# Choosing the imaginary energy in a Bloch-factor code

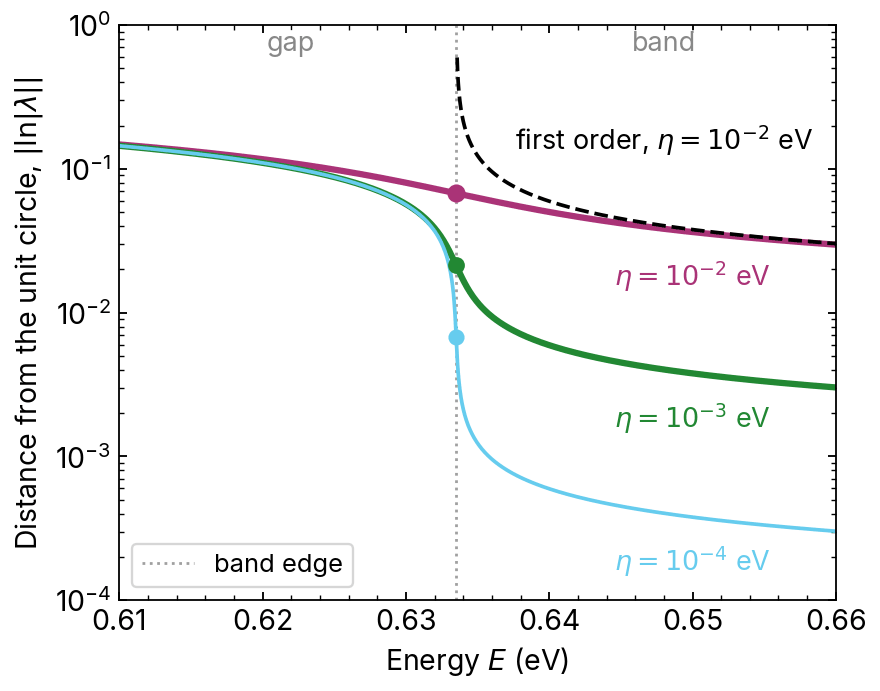

A Bloch factor $\lambda$ multiplies a wavefunction from one cell of a periodic lead to the next. Propagating waves have $|\lambda|=1$, so left and right movers can't be told apart by modulus. A common remedy is to solve at the complex energy $E+i\eta$, with $\eta>0$: right movers then fall inside the unit circle and left movers outside.

The figure shows the effect on one pair of factors in a nearest-neighbour tight-binding model of an armchair graphene ribbon, seven dimer lines wide. Electron interaction is left out, so the band edge is the model's, not a real ribbon's.

## Exercise

After solving at $E+i\eta$, a code counts the pair as an open channel if $|\ln|\lambda||<0.01$.

1. Which of the three settings give the correct verdict at $E=0.66$ eV? Estimate the largest $\eta$ that does.
2. The channel must now be counted as open from the band edge upwards. Estimate the largest $\eta$ allowed.
3. Explain the two different dependences on $\eta$, using a parabolic band near its edge. Extract the band's curvature from one dot, then test it at the right-hand end of a curve.
4. Another user needs only the decay rate at $E=0.61$ eV. Which settings will serve, and why?

## Solution

**1. Inside the band.** At the right-hand frame, the green and light blue curves lie below 0.01 and the magenta curve lies above it. Only the two smaller settings pass.

The curves are one decade apart there, so the distance is proportional to $\eta$. The green curve ends near 0.003, which gives

$$\eta_{\max}\approx10^{-3}\ \text{eV}\times\frac{0.01}{0.003}\approx3\times10^{-3}\ \text{eV}.$$

The dashed first-order line supports this scaling: at this energy it almost meets the full result even for $\eta=10^{-2}$ eV.

**2. At the edge.** The dots are closer together. From light blue to magenta, $\eta$ grows by a factor of 100, but the distance grows only tenfold. It therefore follows $\sqrt\eta$. With the light blue dot at about 0.007,

$$\eta_{\max}\approx10^{-4}\ \text{eV}\times\left(\frac{0.01}{0.007}\right)^2\approx2\times10^{-4}\ \text{eV}.$$

Since each curve falls as the energy rises, a setting that passes at the edge also passes throughout the part of the band shown. Including the edge costs more than a factor of ten in $\eta$.

**3. One parabola, two powers.** Let $k$ be the phase per cell, measured from its value at the edge energy $E_0$. With $E=E_0+Ak^2$, the complex energy gives

$$k=\sqrt{\frac{E-E_0+i\eta}{A}},\qquad |\ln|\lambda||=|\mathrm{Im}\,k|.$$

At $E=E_0$, the root of $i$ supplies a factor $1/\sqrt2$, so the distance is $\sqrt{\eta/(2A)}$. The light blue dot yields

$$A\approx\frac{10^{-4}\ \text{eV}}{2\times0.007^2}\approx1.0\ \text{eV}.$$

Well above the edge, where $E-E_0\gg\eta$, expanding the root gives

$$|\ln|\lambda||\approx\frac{\eta}{2\sqrt{A(E-E_0)}}.$$

The right-hand frame is about 0.026 eV above the dotted line. For $\eta=10^{-3}$ eV the formula predicts 0.0031, in agreement with the end of the green curve. A dot at the edge has predicted a different curve deep in the band.

The denominator is the slope $dE/dk$. It vanishes at the edge, which is why the dashed line shoots upwards there while the full solution stays finite.

**4. In the gap.** All three settings serve, unless an error of a few per cent matters: at the left-hand frame the curves nearly coincide. For real energy in the gap, $k=i\kappa$ with $\kappa$ real. Expanding in $i\eta$,

$$\kappa(E+i\eta)=\kappa+i\eta\,\kappa'-\tfrac12\eta^2\kappa''+\dots,$$

where primes denote derivatives with respect to $E$. The first-order term is imaginary and changes only the phase of $\lambda$. The decay rate changes first at order $\eta^2$.

The same setting thus acts through three powers: $\eta^2$ in the gap, $\sqrt\eta$ at the edge and $\eta$ in the band. A large $\eta$ still sorts the movers correctly here, and with more room against rounding errors. What it spoils is the separate test for whether a channel is open.